## Curvature from a sign change on a logarithmic plot

A logarithmic axis shows the size of a change but not its sign. A smooth quantity that passes through zero therefore leaves a deep notch. If the change follows $\Delta\rho=-ap+bp^2$, with $p$ the percentage change of a parameter and $a,b>0$, the notch lies at $p_0=a/b$. The hump before it peaks at $p_0/2$, with height $h=a^2/4b$. Notch and hump together fix the curvature coefficient:

$$b=\frac{4h}{p_0^2}.$$

The example is a weak-scattering model of an equimolar liquid alloy resembling potassium–rubidium. Both ionic core radii are scaled by the same percentage, with density and liquid structure held fixed.

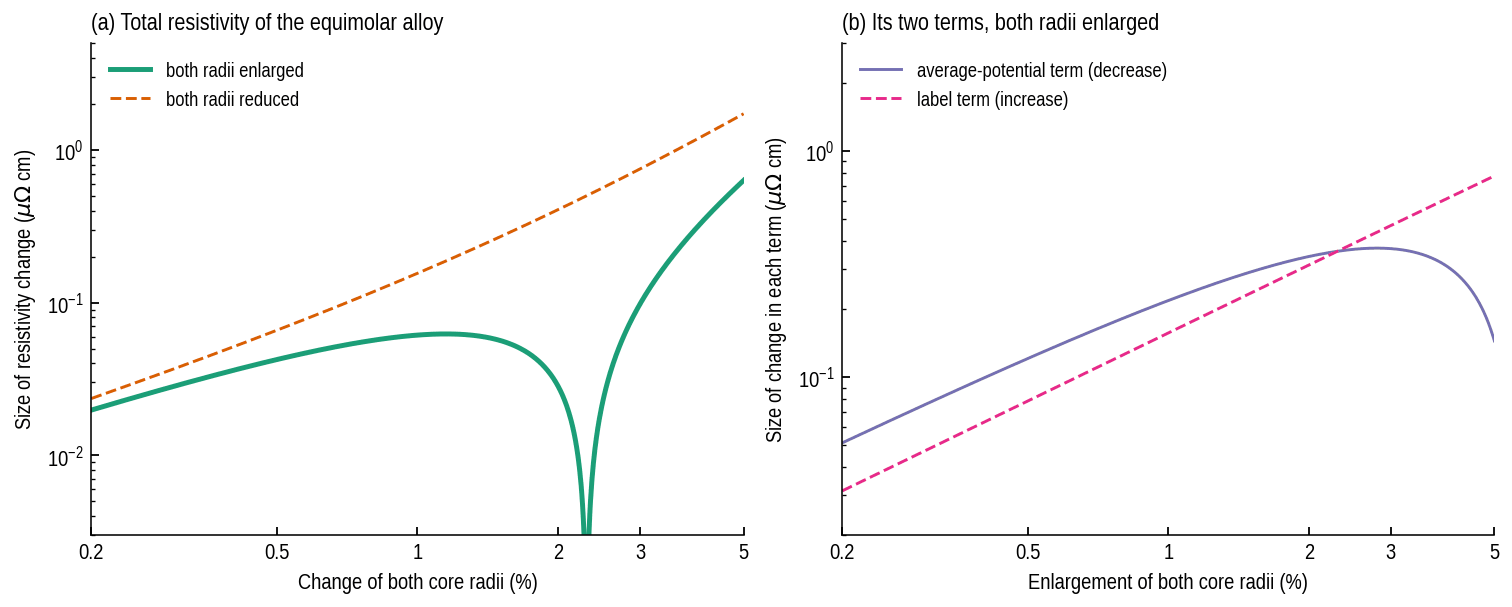

In panel (a), the top of the teal hump lies at half the notch's position, as the quadratic form requires. With $p_0$ read at the notch and $h\approx0.062$ µΩ cm, the formula gives $b\approx0.047$ µΩ cm per square per cent, and $a=bp_0\approx0.11$ µΩ cm per per cent.

The orange curve provides an independent test. For reduced radii $p$ is negative, so both terms raise the resistivity. At a 5% reduction they predict $5a+25b\approx1.7$ µΩ cm, to be compared with the right-hand end of that curve.

Panel (b) locates the curvature. The label term, caused by the difference between the two ionic potentials, is nearly straight with slope one: it grows in proportion to $p$ and contributes almost nothing to $b$. The curvature belongs to the average-potential term, whose line bends over. Larger cores move the zero of each ion's potential to smaller momentum transfer. This weakens scattering below the zero and strengthens it above, and the balance shifts as the cores grow.

The two lines cross at an enlargement of about 2.3%, the same value at which the notch appears in panel (a): there, the decrease in one term cancels the increase in the other. The resistivity minimum itself lies at the top of the teal hump.